# Why a metastable silicide can nucleate first: the interface energy criterion

A sputtered amorphous film with two silicon atoms per tungsten atom can crystallise into hexagonal or tetragonal WSi$_2$. Take the tetragonal phase as the stable one, labelled $s$, and the hexagonal phase as the metastable one, labelled $m$. The stable phase releases more Gibbs energy per formula unit, yet its nucleation barrier can be the higher of the two. For nuclei of equal shape, the metastable phase has the lower barrier if and only if

$$\frac{\sigma_m}{\sigma_s}<\left(\frac{g_m}{g_s}\right)^{2/3}.$$

Here $\sigma_i$ is the energy per area of the interface between crystal $i$ and the amorphous film, and $g_i$ is the driving force per volume of crystal $i$. The derivation below obtains this inequality, extends it to nuclei on a substrate, and connects it to the phase that appears first.

## 1. Premises and sign conventions

The derivation rests on these premises:

1. Temperature $T$ and pressure are fixed. The film is so large that one nucleus leaves the Gibbs energy per formula unit of the remaining amorphous material unchanged.
2. Film and crystals have the same composition, WSi$_2$. A nucleus therefore grows without changing the composition around it.
3. Each nucleus has the Gibbs energy and the volume per formula unit of its bulk crystal. Its interface is sharp and contributes an energy proportional to its area.
4. The interface energy $\sigma_i$ does not depend on the size of the nucleus. If it varies with facet orientation, $\sigma_i$ denotes its average over the area of the nucleus.
5. Elastic energy is left out.
6. Nuclei of both phases have the same shape, and this shape stays the same during growth.

Let $\mu_a$ be the Gibbs energy per formula unit of the amorphous film and $\mu_i$ that of crystal $i$. The driving force per formula unit is defined as

$$\Delta\mu_i=\mu_a-\mu_i .$$

It is positive when crystallisation lowers the Gibbs energy. Both driving forces are taken as positive. Since $s$ is more stable than $m$, $\mu_s<\mu_m$, and hence

$$\Delta\mu_s>\Delta\mu_m>0 .$$

## 2. From formula units to volume

Let $v_i$ be the volume per formula unit of crystal $i$. A nucleus of volume $V$ contains $V/v_i$ formula units. Forming it from the amorphous film changes the bulk part of the Gibbs energy by

$$-\frac{V}{v_i}\Delta\mu_i=-V g_i,\qquad g_i=\frac{\Delta\mu_i}{v_i}.$$

This defines $g_i$, a positive energy per volume of product. The ratio in the criterion is therefore

$$\frac{g_m}{g_s}=\frac{\Delta\mu_m}{\Delta\mu_s}\,\frac{v_s}{v_m}.$$

The ratio of driving forces per formula unit equals $g_m/g_s$ if the two crystals have equal volumes per formula unit. Otherwise the factor $v_s/v_m$ must be kept.

## 3. Gibbs energy of one nucleus

Let $r$ be a chosen linear dimension of the nucleus, such as the radius of a sphere or the edge of a cube. A fixed shape means that the volume and area scale as

$$V=\beta r^3,\qquad A=\alpha r^2,$$

with positive pure numbers $\alpha$ and $\beta$ set by the shape. For a sphere, $\alpha=4\pi$ and $\beta=4\pi/3$.

The Gibbs energy of forming the nucleus is the sum of the bulk and interface parts:

$$\Delta G_i(r)=-\beta g_i r^3+\alpha\sigma_i r^2 .$$

The first term favours growth and the second opposes it. The competition between the cubic and the quadratic term produces the barrier.

## 4. Critical size and barrier

Differentiate with respect to $r$:

$$\frac{d\Delta G_i}{dr}=-3\beta g_i r^2+2\alpha\sigma_i r
=r\left(2\alpha\sigma_i-3\beta g_i r\right).$$

For $r>0$, the derivative vanishes at one size,

$$r_i^*=\frac{2\alpha\sigma_i}{3\beta g_i}.$$

The bracket is positive below $r_i^*$ and negative above it. Thus $\Delta G_i$ rises up to $r_i^*$ and falls beyond it, so its value at $r_i^*$ is the maximum over all positive sizes. The second derivative confirms this:

$$\left.\frac{d^2\Delta G_i}{dr^2}\right|_{r_i^*}
=-6\beta g_i r_i^*+2\alpha\sigma_i
=-4\alpha\sigma_i+2\alpha\sigma_i
=-2\alpha\sigma_i<0 .$$

To obtain the barrier, insert $r_i^*$ into each term. The bulk term becomes

$$-\beta g_i (r_i^*)^3=-\frac{8\alpha^3\sigma_i^3}{27\beta^2g_i^2},$$

and the interface term becomes

$$\alpha\sigma_i(r_i^*)^2=\frac{4\alpha^3\sigma_i^3}{9\beta^2g_i^2}
=\frac{12\alpha^3\sigma_i^3}{27\beta^2g_i^2}.$$

Their sum is the nucleation barrier:

$$\Delta G_i^*=K\frac{\sigma_i^3}{g_i^2},\qquad
K=\frac{4\alpha^3}{27\beta^2}.$$

For a sphere, $K=16\pi/3$ and $r_i^*=2\sigma_i/g_i$.

The number of formula units in the critical nucleus follows from the same quantities. The bulk term at $r_i^*$ has magnitude $2\Delta G_i^*$, as comparison of the expressions above shows. This magnitude also equals $n_i^*\Delta\mu_i$, where $n_i^*$ is the number of formula units. Therefore

$$n_i^*=\frac{2\Delta G_i^*}{\Delta\mu_i}.$$

## 5. Comparing the two phases

Equal shape gives both phases the same $\alpha$ and $\beta$, and hence the same positive $K$. The metastable phase has the lower barrier when

$$K\frac{\sigma_m^3}{g_m^2}<K\frac{\sigma_s^3}{g_s^2}.$$

Divide by $K$, then multiply by the positive quantity $g_m^2/\sigma_s^3$:

$$\left(\frac{\sigma_m}{\sigma_s}\right)^3<\left(\frac{g_m}{g_s}\right)^2.$$

The cube root is a strictly increasing function, so taking it preserves the inequality:

$$\boxed{\frac{\sigma_m}{\sigma_s}<\left(\frac{g_m}{g_s}\right)^{2/3}}$$

Every step can be reversed. The condition is therefore both necessary and sufficient under the stated premises.

The exponent reflects the two powers in the barrier. Taking logarithms gives the equivalent form

$$3\ln\frac{\sigma_m}{\sigma_s}<2\ln\frac{g_m}{g_s}.$$

The interface energy enters with weight 3 and the driving force with weight 2.

It is useful to define the actual ratio and the threshold ratio,

$$\rho=\frac{\sigma_m}{\sigma_s},\qquad
\rho_c=\left(\frac{g_m}{g_s}\right)^{2/3}.$$

The ratio of the barriers is then

$$\frac{\Delta G_m^*}{\Delta G_s^*}
=\rho^3\left(\frac{g_s}{g_m}\right)^2
=\left(\frac{\rho}{\rho_c}\right)^3 .$$

This turns the yes-or-no criterion into a margin. The barriers are equal at $\rho=\rho_c$, and their ratio varies as the cube of the distance from threshold, measured as $\rho/\rho_c$.

If $g_m<g_s$, then $\rho_c<1$, and the metastable phase needs the lower interface energy to have the lower barrier. Metastability by itself gives $\Delta\mu_m<\Delta\mu_s$. The corresponding inequality for $g$ also requires

$$\frac{v_m}{v_s}>\frac{\Delta\mu_m}{\Delta\mu_s}.$$

## 6. How much driving force the film must supply

The criterion can be rewritten to show the role of the amorphous starting state. Let

$$\delta=\mu_m-\mu_s=\Delta\mu_s-\Delta\mu_m>0,\qquad
\nu=\frac{v_m}{v_s}.$$

The quantity $\delta$ compares the two crystals and does not contain $\mu_a$. With these definitions,

$$\frac{g_m}{g_s}=\frac{1}{\nu}\left(1-\frac{\delta}{\Delta\mu_s}\right).$$

Raise both sides of the criterion to the power $3/2$, which is an increasing operation on positive numbers:

$$\rho^{3/2}<\frac{1}{\nu}\left(1-\frac{\delta}{\Delta\mu_s}\right).$$

Multiplication by $\nu$ and rearrangement give

$$\frac{\delta}{\Delta\mu_s}<1-\nu\rho^{3/2}.$$

There are two cases. If $\nu\rho^{3/2}\ge1$, the right side is zero or negative while the left side is positive, so the condition cannot be met. If $\nu\rho^{3/2}<1$, it becomes

$$\Delta\mu_s>\Delta\mu_{\min},\qquad
\Delta\mu_{\min}=\frac{\delta}{1-\nu\rho^{3/2}} .$$

Thus, at fixed $\delta$, $\nu$ and $\rho$, raising the Gibbs energy of the amorphous film can move the system from a lower stable-phase barrier to a lower metastable-phase barrier. The denominator lies between 0 and 1, so $\Delta\mu_{\min}>\delta$. Meeting this condition also ensures $\Delta\mu_m>0$.

## 7. Nuclei on a substrate

A nucleus may form where the amorphous film meets a flat, rigid substrate. Assume here that each $\sigma_i$ is isotropic and that the nucleus is a spherical cap of radius of curvature $r$ and contact angle $\theta_i$, measured through the crystal, with $0<\theta_i\le\pi$. Write $u_i=\cos\theta_i$.

The volume, the curved area and the base area are

$$V=\frac{\pi r^3}{3}(2-3u_i+u_i^3),\quad
A_{\rm curved}=2\pi r^2(1-u_i),\quad
A_{\rm base}=\pi r^2(1-u_i^2).$$

The base replaces amorphous–substrate interface by crystal–substrate interface. Let their energies per area be $\sigma_{aw}$ and $\sigma_{iw}$. Young's equation for the contact line reads

$$\sigma_{aw}-\sigma_{iw}=\sigma_i u_i .$$

The total interface contribution is therefore

$$\sigma_i A_{\rm curved}+(\sigma_{iw}-\sigma_{aw})A_{\rm base}
=\sigma_i\left(A_{\rm curved}-u_iA_{\rm base}\right).$$

Inserting the areas gives

$$\sigma_i\pi r^2\left[2(1-u_i)-u_i(1-u_i^2)\right]
=\sigma_i\pi r^2(2-3u_i+u_i^3).$$

This has the form used in Section 3, with an effective area coefficient $\alpha_i=\pi(2-3u_i+u_i^3)$ and $\beta_i=\alpha_i/3$. Hence

$$K_i=\frac{4\alpha_i^3}{27\beta_i^2}=\frac{4\alpha_i}{3}
=\frac{16\pi}{3}f_i,\qquad
f_i=\frac{2-3u_i+u_i^3}{4}.$$

Comparing the barriers $K_i\sigma_i^3/g_i^2$ now gives

$$\frac{\sigma_m}{\sigma_s}<
\left(\frac{g_m}{g_s}\right)^{2/3}
\left(\frac{f_s}{f_m}\right)^{1/3}.$$

Equal contact angles give $f_m=f_s$ and restore the original criterion. Unequal angles mean unequal shapes, and the additional factor must be retained.

## 8. From the lower barrier to the first phase

A barrier determines a nucleation rate together with a prefactor. Take the steady rate per volume from classical nucleation theory,

$$J_i=J_{0,i}\exp\left(-\frac{\Delta G_i^*}{k_BT}\right).$$

The ratio of the two rates is

$$\frac{J_m}{J_s}=\frac{J_{0,m}}{J_{0,s}}
\exp\left(\frac{\Delta G_s^*-\Delta G_m^*}{k_BT}\right).$$

For equal prefactors, $J_m>J_s$ if and only if $\Delta G_m^*<\Delta G_s^*$. The interface energy criterion then decides which phase nucleates faster. For unequal prefactors, the condition for $J_m>J_s$ is

$$\Delta G_s^*-\Delta G_m^*>k_BT\ln\frac{J_{0,s}}{J_{0,m}} .$$

To find which phase supplies the first nucleus, let nucleation events of the two phases be independent random events with constant rates in a film volume $\Omega$. The probability that no nucleus of either phase has formed by time $t$ is $\exp[-(J_m+J_s)\Omega t]$. The first nucleus is metastable and forms between $t$ and $t+dt$ with this probability multiplied by $J_m\Omega\,dt$. Integration over all times gives

$$P_m=\int_0^\infty J_m\Omega\,e^{-(J_m+J_s)\Omega t}\,dt
=\frac{J_m}{J_m+J_s}.$$

The stable phase comes first with probability $P_s=1-P_m=1/(1+J_m/J_s)$. A lower metastable barrier with equal prefactors thus makes $P_m>1/2$. It shifts the odds rather than making the order certain.

The metastable crystal does not become the equilibrium state by nucleating first. Its conversion to the stable crystal still releases $\delta>0$ per formula unit. This supplies the thermodynamic driving force for the sequence hexagonal, then tetragonal.

## 9. Numerical illustration: hexagonal before tetragonal WSi$_2$

Consider spherical nuclei inside an amorphous WSi$_2$ film annealed at 700 K. The tetragonal C11$_b$ cell has lattice constants $a=$ 3.21395 Å and $c=$ 7.83128 Å (compiled values, listed by Pavlosiuk, 2022). The model uses them unchanged at the annealing temperature. This body-centred cell contains two formula units, so

$$v_s=\frac{a^2c}{2},$$

which equals 40.4 Å$^3$.

The remaining material parameters are assumed:

- The driving forces are $\Delta\mu_s=$ 300 meV and $\Delta\mu_m=$ 240 meV per formula unit.
- The volume ratio is $\nu=v_m/v_s=$ 1.02.
- The interface energies are $\sigma_s=$ 0.30 J/m$^2$ and $\sigma_m=$ 0.22 J/m$^2$.
- The two nucleation prefactors are equal.

The results below therefore belong to this model film.

**Apply the criterion.** The driving-force ratio is $g_m/g_s=$ 0.784. The threshold is $\rho_c=$ 0.850, while the actual interface energy ratio is $\rho=$ 0.733. Since $\rho<\rho_c$, the hexagonal phase has the lower barrier. At the given $\sigma_s$, this remains so for any $\sigma_m$ below $\rho_c\sigma_s=$ 0.255 J/m$^2$.

**Calculate the barriers.** The formulas of Sections 2 and 4 give:

| Quantity | Hexagonal, $m$ | Tetragonal, $s$ |
|---|---:|---:|
| $g_i$ (J/m$^3$) | 9.32 × 10⁸ | 1.19 × 10⁹ |
| $r_i^*$ (nm) | 0.472 | 0.505 |
| $n_i^*$ (formula units) | 10.7 | 13.3 |
| $\Delta G_i^*$ (eV) | 1.28 | 2.00 |

The barrier ratio $\Delta G_m^*/\Delta G_s^*$ is 0.641, equal to $(\rho/\rho_c)^3$.

**Check the driving force.** The crystals differ by $\delta=$ 60 meV per formula unit. Section 6 then gives $\Delta\mu_{\min}=$ 167 meV. The assumed $\Delta\mu_s$ exceeds this value, in agreement with the direct test.

How large must the driving force of the amorphous film be for the hexagonal phase to have the lower barrier? The plot shows both barriers for spherical nuclei against $\Delta\mu_s$, with $\delta=$ 60 meV, $\nu=$ 1.02, $\sigma_s=$ 0.30 J/m$^2$ and $\sigma_m=$ 0.22 J/m$^2$ held fixed. Both barriers fall as $\Delta\mu_s$ grows, but the hexagonal one falls faster: it is the higher of the two below $\Delta\mu_{\min}$ and the lower above it, where the model film lies.

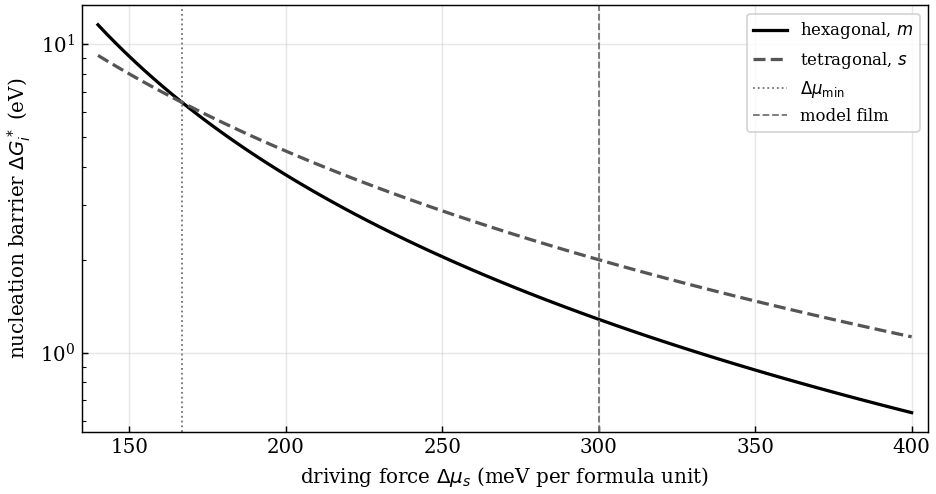

**Find the first phase.** With equal prefactors, the rate ratio $J_m/J_s$ is 1.47 × 10⁵. The probability that the first nucleus is tetragonal is 6.82 × 10⁻⁶. In this model the hexagonal phase is the more probable first phase, although the tetragonal phase has the larger driving force both per formula unit and per volume.